Noise heating of NaK molecules in a crossed dipole trap: a wrong attempt and its repair

My first attempt at the heating rate from intensity noise, set out in section 2, is wrong. It puts the fractional noise of the trap frequency where the fractional noise of the spring constant belongs, and its rate is a quarter of the correct one. The wrong equations carry the label W.

1. Premises and conventions

I treat the molecule as a particle of mass m with a real, positive, scalar polarizability α. In light of intensity I its potential energy is U = −αI/(2ε₀c), with ε₀ the vacuum permittivity. The model leaves out photon scattering, collisions and gravity. I expand U to second order about its minimum, so that the three principal axes separate. For one axis,

H₀ = p²/(2m) + ½kx², k = mω², ω = 2πν,

with levels E_n = ħω(n + ½).

Two kinds of noise act. The intensity is multiplied by 1 + ε(t), with ⟨ε²⟩ ≪ 1, and the trap centre is displaced by ξ(t). Both are real, stationary, of zero mean and independent of each other. For a noise u(t) with correlation function C(τ) = ⟨u(t)u(t + τ)⟩ I use the one-sided spectrum in ordinary frequency f:

S_u(f) = 4 ∫₀^∞ C(τ) cos(2πfτ) dτ, so that ⟨u²⟩ = ∫₀^∞ S_u(f) df. (1)

A perturbation H′ = u(t)A takes level n to level l with the first-order amplitude −(i/ħ) A_ln ∫₀^T u(t) exp(iΩt) dt, where Ω = (E_l − E_n)/ħ. The noise average of its squared modulus is

(2|A_ln|²/ħ²) ∫₀^T (T − τ) C(τ) cos(Ωτ) dτ.

For T long compared with the correlation time this grows in proportion to T, and (1) gives the rate

R(n→l) = |A_ln|² S_u(|Ω|/2π)/(2ħ²). (2)

I assume that T can be chosen long compared with both the correlation time and the oscillation period, yet short enough for the transition probabilities to stay small. For a state described by populations P_n, the mean energy then changes as

d⟨E⟩/dt = Σ_n P_n Σ_l (E_l − E_n) R(n→l). (3)

With x = ℓ(a + a†) and ℓ² = ħ/(2mω), the squared matrix elements I need are

|⟨n+1|x|n⟩|² = ℓ²(n + 1), |⟨n−1|x|n⟩|² = ℓ²n,
|⟨n+2|x²|n⟩|² = ℓ⁴(n + 1)(n + 2), |⟨n−2|x²|n⟩|² = ℓ⁴n(n − 1). (4)

2. The wrong attempt

I characterize the trap by its frequency, which is proportional to the square root of the intensity. To first order in ε the fractional frequency noise is

η = √(1 + ε) − 1 ≈ ε/2, so S_η = S_ε/4. (5)

I take η as the fractional modulation of the trap and multiply the potential by 1 + η:

H′ = η(t) · ½mω²x². (W1)

The operator x² changes n by two, so the transitions sample the spectrum at 2ν. From (2) and (4),

R(n→n+2) = (ω²/32) S_η(2ν) (n + 1)(n + 2),
R(n→n−2) = (ω²/32) S_η(2ν) n(n − 1). (W2)

Each step moves the energy by 2ħω, and (n + 1)(n + 2) − n(n − 1) = 4(n + ½). Equation (3) therefore gives d⟨E⟩/dt = Γ_W⟨E⟩, with the wrong rate constant

Γ_W = π²ν² S_η(2ν) = ¼ π²ν² S_ε(2ν). (W3)

For the pointing noise I expand ½k(x − ξ)² and keep the term linear in ξ, which is H′ = −mω²ξ(t)x. It changes n by one, and (2) and (4) give

R(n→n+1) = mω³ S_ξ(ν) (n + 1)/(4ħ),
R(n→n−1) = mω³ S_ξ(ν) n/(4ħ). (6)

The difference of these rates is independent of n. Multiplied by ħω it gives a constant heating power,

Q = ¼ mω⁴ S_ξ(ν) = 4π⁴mν⁴ S_ξ(ν). (7)

The quantity η does not enter (6) or (7).

3. The symptom

I check both results against Newton's law, for white noise. By (1), a force noise F(t) with the flat spectrum S_F has the correlation function (S_F/2)δ(τ). In an interval Δt much shorter than the period it delivers an impulse J with zero mean and variance S_FΔt/2, uncorrelated with the momentum p at the start of the interval. The kinetic energy changes by pJ/m + J²/(2m). The first term averages to zero, which leaves

d⟨E⟩/dt = S_F/(4m). (8)

For pointing noise the extra force is kξ, so S_F = k²S_ξ. Equation (8) gives mω⁴S_ξ/4, in agreement with (7). The normalization of the spectrum and the factor in (2) pass this check.

For intensity noise I go back to U. The force −∂U/∂x is proportional to the intensity, so the extra force is −kεx and S_F = k²⟨x²⟩S_ε. When the energy changes little in one period, the average over a period obeys k⟨x²⟩ = ⟨E⟩. Then (8) gives

d⟨E⟩/dt = ¼ ω² S_ε ⟨E⟩ = π²ν² S_ε ⟨E⟩. (9)

This is four times what (W3) predicts for the same noise. The Hamiltonian is quadratic, so the second moments of x and p obey the same equations in quantum and in classical mechanics, and the mismatch cannot be a quantum correction. One method agrees with Newton's law for pointing noise and misses it by a factor of 4 for intensity noise. That directs me to the perturbation I wrote for the intensity.

4. The faulty line

I freeze the noise at a small constant value. The oscillator then has the frequency ω(1 + η), and level n moves by ηE_n. First-order perturbation theory has to reproduce this shift. But the mean potential energy in level n is E_n/2, so (W1) gives

⟨n|H′|n⟩ = η ⟨n|½mω²x²|n⟩ = ηE_n/2.

The perturbation that was meant to change the frequency by the fraction η changes it by η/2. The faulty line is (W1). Equation (5) is correct, and (W2) and (W3) follow from (W1) without further error.

The coefficient of x² in the Hamiltonian is half the spring constant, and the spring constant goes as the square of the frequency:

½mω²(1 + η)²x² ≈ ½mω²(1 + 2η)x² ≈ ½mω²(1 + ε)x².

The fractional noise of the spring constant is thus ε, or 2η to first order. By multiplying the potential by 1 + η, I took the square root of the intensity twice. The perturbation came out too small by a factor of 2, and because the rate (2) is quadratic in the perturbation, the heating came out too small by a factor of 4.

5. The mended derivation

Since U is proportional to I, its curvature is k(1 + ε). With both noises present,

H = p²/(2m) + ½k[1 + ε(t)][x − ξ(t)]².

Multiplying out gives H₀, two terms linear in the noise, the second-order term −kεξx, and a term independent of x that drives no transitions. To first order,

H′ = ε(t) · ½mω²x² − mω²ξ(t)x. (10)

The first term connects n to n ± 2 and the second connects n to n ± 1, so their rates add in (3). The second term gives (6) and (7) as before. For the first, A = ½mω²x² and ½mω²ℓ² = ħω/4, so (2) and (4) give

R(n→n+2) = (ω²/32) S_ε(2ν) (n + 1)(n + 2),
R(n→n−2) = (ω²/32) S_ε(2ν) n(n − 1). (11)

The power that these transitions feed into a particle in level n is

2ħω · (ω²/32) S_ε(2ν) · 4(n + ½) = ¼ ω² S_ε(2ν) E_n.

This is linear in E_n, so the sum over the populations closes on ⟨E⟩ whatever their distribution. The result is

d⟨E⟩/dt = Γ_ε⟨E⟩ + Q,
Γ_ε = π²ν² S_ε(2ν), Q = 4π⁴mν⁴ S_ξ(ν). (12)

It holds for a harmonic trap, for weak stationary noise with the one-sided spectra (1), and for the separation of time scales stated after (2). Written with the frequency noise, the correct rate constant is Γ_ε = 4π²ν² S_η(2ν).

Intensity noise alone heats exponentially, and pointing noise alone heats linearly. The two powers are equal at the energy

E* = Q/Γ_ε = k S_ξ(ν)/S_ε(2ν), (13)

and from an initial mean energy E_i the solution of (12) is

⟨E⟩(t) = (E_i + E*) exp(Γ_ε t) − E*. (14)

Both earlier checks now succeed. For white noise (12) reproduces (9), and for constant ε the first term of (10) shifts level n by εE_n/2, which is ηE_n to first order.

I can also remove the average over a period that went into (9). For white intensity noise and ξ = 0, with v = p/m, the impulse argument adds one term to the free equations of the second moments:

d⟨x²⟩/dt = 2⟨xv⟩,
d⟨xv⟩/dt = ⟨v²⟩ − ω²⟨x²⟩,
d⟨v²⟩/dt = −2ω²⟨xv⟩ + ½ω⁴S_ε⟨x²⟩.

Solutions proportional to exp(st) require

s³ + 4ω²s = ω⁴S_ε = 4ω²Γ_ε. (15)

The left side increases with real s, so there is one real root, and it is positive. The three roots sum to zero, so the two complex ones describe decaying motion. The real root obeys s = Γ_ε/[1 + s²/(4ω²)] and hence lies between Γ_ε/[1 + Γ_ε²/(4ω²)] and Γ_ε. For Γ_ε ≪ ω the growth rate is therefore Γ_ε, which confirms (12) without perturbation theory.

6. The size of the error for NaK in a crossed trap

I take ground-state ²³Na⁴⁰K with a mass of 63 amu, in light of wavelength λ = 1064 nm. For the polarizability I assume the round model value α/(4πε₀) = 500 a₀³, where a₀ is the Bohr radius. Two Gaussian beams run along x and y and cross at their foci, and their intensities add. Each has an assumed power P = 0.5 W and an assumed waist w = 60 μm. All the numbers that follow belong to this model.

At distance d along a beam from its focus and distance r from its axis, the potential of that beam is

U = −(U₀/b) exp[−2r²/(bw²)], b = 1 + d²/z_R²,

with z_R = πw²/λ and U₀ = αP/(πε₀cw²). Here U₀/k_B = 9.94 μK, with k_B the Boltzmann constant. The curvature at the focus is 4U₀/w² across the beam and 2U₀/z_R² along it. Adding the two beams gives

k_x = k_y = 4U₀/w² + 2U₀/z_R², k_z = 8U₀/w²,

and the frequencies are ν_x = ν_y = 192 Hz and ν_z = 272 Hz.

I assume an intensity noise common to both beams with S_ε = 10⁻⁸ Hz⁻¹, and a displacement noise S_ξ = 0.1 nm²/Hz along each axis. Both spectra are flat up to an assumed cutoff of 10 kHz, which lies above 2ν_z, and zero beyond it. The rms intensity noise is then 1%. Equations (12), (13) and (W3) give the following.

Along x or y:
Correct energy e-folding time 1/Γ_ε: 274 s
Wrong e-folding time 1/Γ_W: 1100 s
Pointing power Q/k_B: 0.403 nK/s
Correct crossover E*/k_B: 110 nK
Wrong crossover Q/(k_BΓ_W): 442 nK

Along z:
Correct energy e-folding time 1/Γ_ε: 137 s
Wrong e-folding time 1/Γ_W: 549 s
Pointing power Q/k_B: 1.61 nK/s
Correct crossover E*/k_B: 221 nK
Wrong crossover Q/(k_BΓ_W): 884 nK

I start each axis at E_i/k_B = 300 nK. On every axis this lies above the correct crossover and below the wrong one. Intensity noise is therefore the larger source of heating from the start, while the wrong attempt blames the pointing.

After a hold of 60 s, equation (14) gives ⟨E⟩/k_B = 400 nK along x or y and 586 nK along z. With Γ_W in place of Γ_ε, in the crossover as well as in the exponent, I would have predicted 342 nK and 437 nK. Summed over the three axes, the energy gained divided by k_B is 487 nK, against the wrong 220 nK. The ratio is 2.21, less than 4 at this hold time because both predictions contain the same pointing power.

The plot below follows (14) as a function of the hold time, once with Γ_ε and once with Γ_W, for E_i/k_B = 300 nK, S_ε = 10⁻⁸ Hz⁻¹ and S_ξ = 0.1 nm²/Hz. On each axis the wrong prediction stays close to a straight line over this range. The correct one, whose e-folding time is a quarter as long, bends upward and leaves it ever further behind, most strongly along the stiffer z axis.

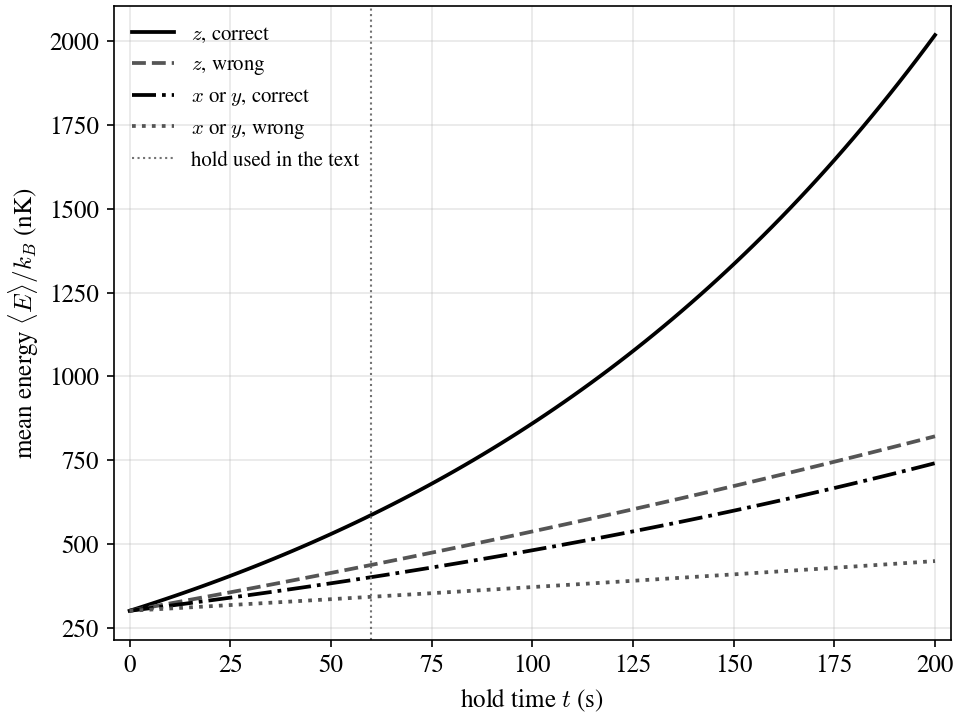

In using (12) here I treat both noises as white, the cutoff being more than ten times 2ν_z. For white noise (12) follows from (8) and (15), with the condition Γ_ε ≪ ω in place of the premise of small transition probabilities. The ratio Γ_ε/ω is 3.0 × 10⁻⁶ along x or y and 4.3 × 10⁻⁶ along z.

The slip also carries into a noise specification. If I require an e-folding time of at least τ₀ = 500 s on every axis, the z axis sets the limit, and (12) demands

S_ε(2ν_z) ≤ 1/(π²ν_z²τ₀) = 2.74 × 10⁻⁹ Hz⁻¹.

Equation (W3) would allow 1.10 × 10⁻⁸ Hz⁻¹, which is too lenient by 6.02 dB in noise power, or by a factor of 2 in rms amplitude. The assumed laser passes the wrong specification and exceeds the correct limit by a factor of 3.65.